# Why is the proton triplet of ¹⁴NH₄⁺ 1:1:1 and not 1:2:1?

For ammonium in acid solution I am given the nitrogen spins $I=1$ for ¹⁴N and $I=1/2$ for ¹⁵N. The first-order rule predicts three equal proton lines for ¹⁴NH₄⁺ and two for ¹⁵NH₄⁺, but I expected a triplet to follow Pascal's triangle. Is there a small model, solvable without perturbation theory, that shows where the positions and intensities come from?

## Answer

Each first-order line belongs to one value of the total magnetic quantum number of the coupling partners, and its intensity counts the partner states with that value. A $2\times2$ matrix is enough to derive this.

### Model

Couple one spin-1/2 nucleus A to $n$ magnetically equivalent spins $I$, which share one Larmor frequency $\nu_X$ and one isotropic coupling $J$ to A. Assume no chemical exchange and no relaxation. With $\mathbf K$ their total spin, and all spins in units of $\hbar$,

$$H/h=\nu_A A_z+\nu_X K_z+J\,\mathbf A\cdot\mathbf K .$$

The $z$ axis points against the field, so each Larmor frequency has the sign of its gyromagnetic ratio. Take $\nu_A>0$ and $\Delta=\nu_A-\nu_X>|J|(nI+\tfrac12)$. The smallest case is one proton and one nitrogen, $K=I$, with four states for ¹⁵N and six for ¹⁴N.

### Closed-form solution

Let $M$ be the eigenvalue of $K_z$. Both $K$ and $\mu=m_A+M$ are conserved. In the basis $|m_A,M\rangle=|\tfrac12,\mu-\tfrac12\rangle,\ |-\tfrac12,\mu+\tfrac12\rangle$, each block of $H/h$ is

$$\left(\nu_X\mu-\frac J4\right)\mathbb 1+\frac12\begin{pmatrix}\Delta+J\mu&Jb_\mu\\ Jb_\mu&-\Delta-J\mu\end{pmatrix},\qquad b_\mu^2=(K+\tfrac12)^2-\mu^2 .$$

Its eigenvalues are

$$E_\pm(\mu)/h=\nu_X\mu-\frac J4\pm\frac{R_\mu}2,\qquad R_\mu=\sqrt{(\Delta+J\mu)^2+J^2b_\mu^2}.$$

The eigenvectors are $(\cos\theta_\mu,\sin\theta_\mu)$ and $(-\sin\theta_\mu,\cos\theta_\mu)$, with $\tan2\theta_\mu=Jb_\mu/(\Delta+J\mu)$ and $|\theta_\mu|<\pi/4$. At $\mu=\pm(K+\tfrac12)$ a single state remains, with energy $E_\pm$ respectively.

The A lines run from $E_-(M-\tfrac12)$ to $E_+(M+\tfrac12)$:

$$\nu_{K,M}=\nu_X+\tfrac12\left(R_{M+1/2}+R_{M-1/2}\right).\tag{1}$$

A transverse field drives them through $A_++rK_+$, where $r=\nu_X/\nu_A$. The squared matrix element is

$$S=\left[c_+c_-+r\,(b_+s_+c_--b_-c_+s_-)\right]^2,$$

where $c$ and $s$ stand for $\cos\theta_\mu$ and $\sin\theta_\mu$, and the subscripts mean $\mu=M\pm\tfrac12$. Expanding in $J/\Delta$ gives

$$\nu_{K,M}=\nu_A+JM+\frac{J^2}{2\Delta}\left[K(K+1)-M^2\right]+O(J^3/\Delta^2),\tag{2}$$

$$S=1-\frac{2rJM}{\Delta}+O(J^2/\Delta^2).$$

### Numbers for one proton and one nitrogen

Assume these round model parameters: $\nu_A=$ 400 MHz; for $I=1$, $\nu_X=$ 30 MHz and $J=$ 50 Hz; for $I=1/2$, $\nu_X=$ −42 MHz and $J=$ −70 Hz. Equation (1) then gives:

| $I$ | $M$ | $JM$ (Hz) | $\nu_{K,M}-\nu_A-JM$ (Hz) |
|---|---|---|---|
| 1 | +1 | 50 | 3.38 × 10⁻⁶ |
| 1 | 0 | 0 | 6.76 × 10⁻⁶ |
| 1 | −1 | -50 | 3.38 × 10⁻⁶ |
| 1/2 | +1/2 | -35 | 2.77 × 10⁻⁶ |
| 1/2 | −1/2 | 35 | 2.77 × 10⁻⁶ |

The last column matches the second-order term of (2) to better than one part per million. The outer lines depart from $S=1$ by 2.03 × 10⁻⁸ for $I=1$ and by 1.66 × 10⁻⁸ for $I=1/2$, to leading order.

How far do the lines move from their first-order positions when the coupling is no longer weak? The plot shows this shift for one spin $I=1$, in units of $J$, against $J/\Delta$, from the exact result (1) and from the second-order term of (2). At weak coupling, as in the model above with $J/\Delta=$ 1.35 × 10⁻⁷, the central line moves twice as far as the outer two; at stronger coupling the outer shifts separate, and that of $M=-1$ is the larger.

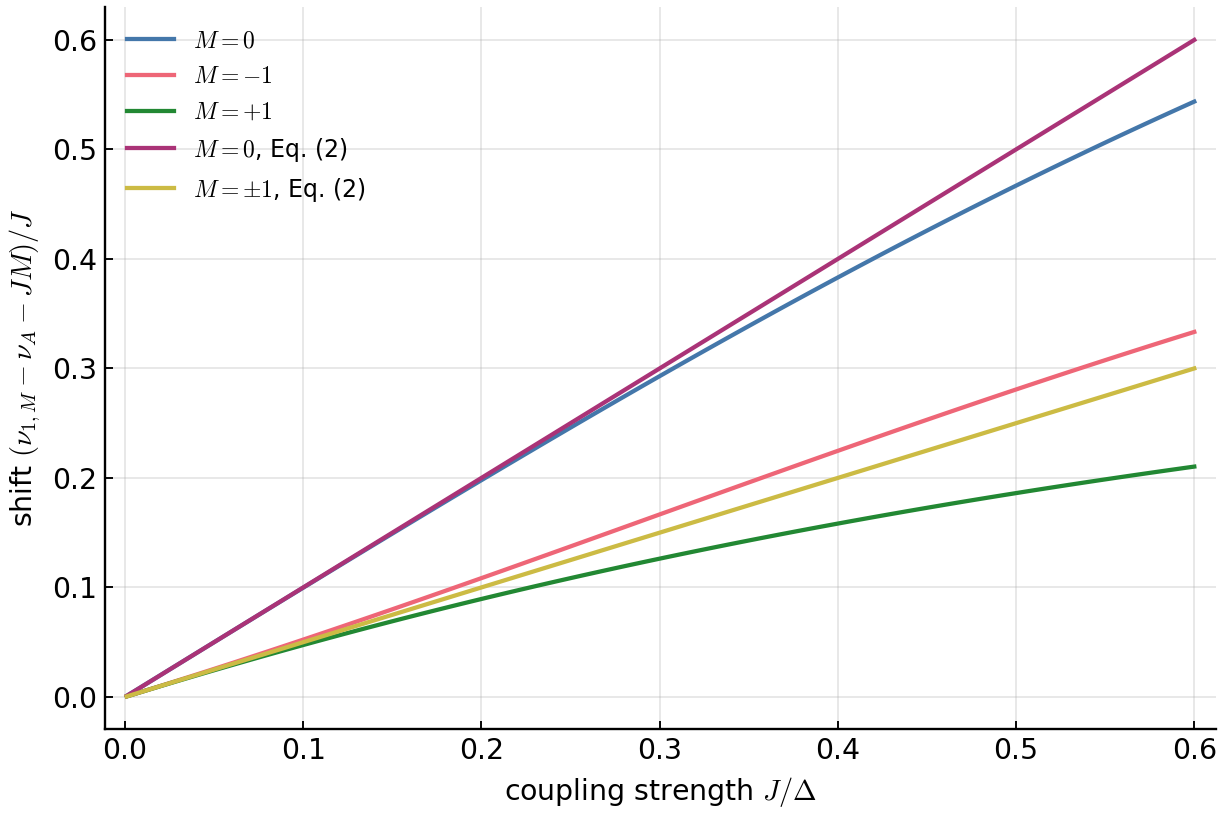

### Comparison with the general rule

For $|J|(nI+\tfrac12)\ll\Delta$, keep the positions to first order and the strengths to zeroth order. Every transition then lies at $\nu_A+JM$ with $S=1$, whatever $K$ is. Assume equal population differences across the multiplet, which is the high-temperature limit with $nI|J|\ll\nu_A$.

The intensity at $M$ is then the number of partner states with $m_1+\dots+m_n=M$. Give each spin a factor $x^{m+I}$ and sum over its states: that number is the coefficient of $x^{M+nI}$ in

$$\left(1+x+\dots+x^{2I}\right)^n .$$

Since $M$ runs from $-nI$ to $nI$, there are $2nI+1$ lines spanning $2nI|J|$. For several groups $g$, all weakly coupled to A and to one another, the first-order energies add. The lines lie at $\nu_A+\sum_gJ_gM_g$ and span $2\sum_g n_gI_g|J_g|$.

Your 1:2:1 is $(1+x)^2$, from two spins 1/2. One spin 1 gives $1+x+x^2$, or 1:1:1.

Two equivalent spins 1 couple to $K=0,1,2$, so $M=0$ occurs three times, $M=\pm1$ twice each and $M=\pm2$ once each. This is 1:2:3:2:1, in agreement with $(1+x+x^2)^2$. With the $I=1$ parameters above, (1) puts the three central components at 0, 6.76 × 10⁻⁶ Hz and 2.03 × 10⁻⁵ Hz above $\nu_A$. The weight 3 therefore counts three transitions that coincide at first order.

### All four protons of ammonium

Let $\mathbf F$ be the total spin of four equivalent protons. A common proton–proton coupling adds $J_{HH}(\mathbf F^2-3)/2$ to $H/h$. This term commutes with the rest of the Hamiltonian and with the transition operator, so it shifts no line.

The remaining first-order levels, in frequency units, are $\nu_Hm_F+\nu_Nm+Jm_Fm$, with $m$ the nitrogen quantum number. Each proton transition $m_F\to m_F+1$ lies at $\nu_H+Jm$, with a strength independent of $m$. The four protons thus repeat the first-order pattern of the one-proton model. With the assumed couplings:

- **¹⁴NH₄⁺, protons:** 1:1:1, spanning 100 Hz.
- **¹⁵NH₄⁺, protons:** 1:1, spanning 70 Hz.

Pascal's triangle appears when ¹⁵N is the observed spin A (reverse $z$ to make $\nu_A$ and $\Delta$ positive). Its partners are the four protons, and $(1+x)^4$ gives 1:4:6:4:1, spanning 280 Hz.